# The Linewidth as a Yardstick

An outgoing-wave state of a double barrier has a complex energy $E$, with $\operatorname{Im}E=-\Gamma/2$. How far must this pole move before the device behaves differently? For an isolated resonance of a symmetric structure, the coherent transmission at a real energy $\varepsilon$ is approximately

$$T(\varepsilon)\simeq\frac{(\operatorname{Im}E)^2}{|\varepsilon-E|^2}.$$

A sideways shift of $\Gamma/2$ thus halves $T$ at the old resonance energy. The dashed circle marks that distance for a single-band model with 3 nm barriers, a 5 nm well and a uniform mass of $0.067\,m_e$, rough values for GaAs/AlGaAs.

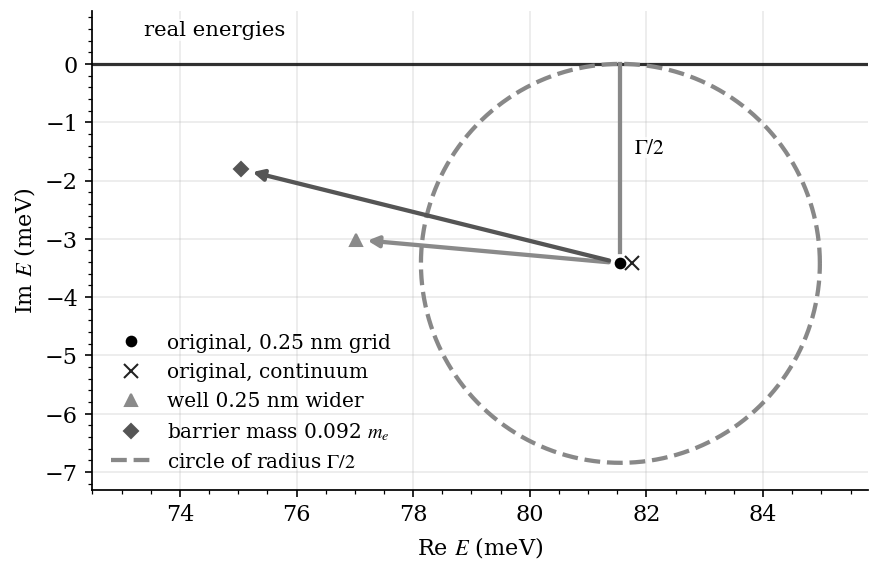

The dot and cross, separated by the grid error, are about 0.2 meV apart, deep inside the circle. The triangle, for a well about one monolayer wider, lies outside: 4.5 meV to the left of the dot and 3.0 meV below the axis. At the old resonance energy,

$$T\simeq\frac{3.0^2}{4.5^2+3.0^2}\approx0.3.$$

Repeat the reading for the diamond, where only the barrier mass has changed: less than a tenth is transmitted.

The grid error is negligible only on this scale. With 5 nm barriers, $\Gamma$ is 0.79 meV, and a 0.2 meV shift would span half the radius.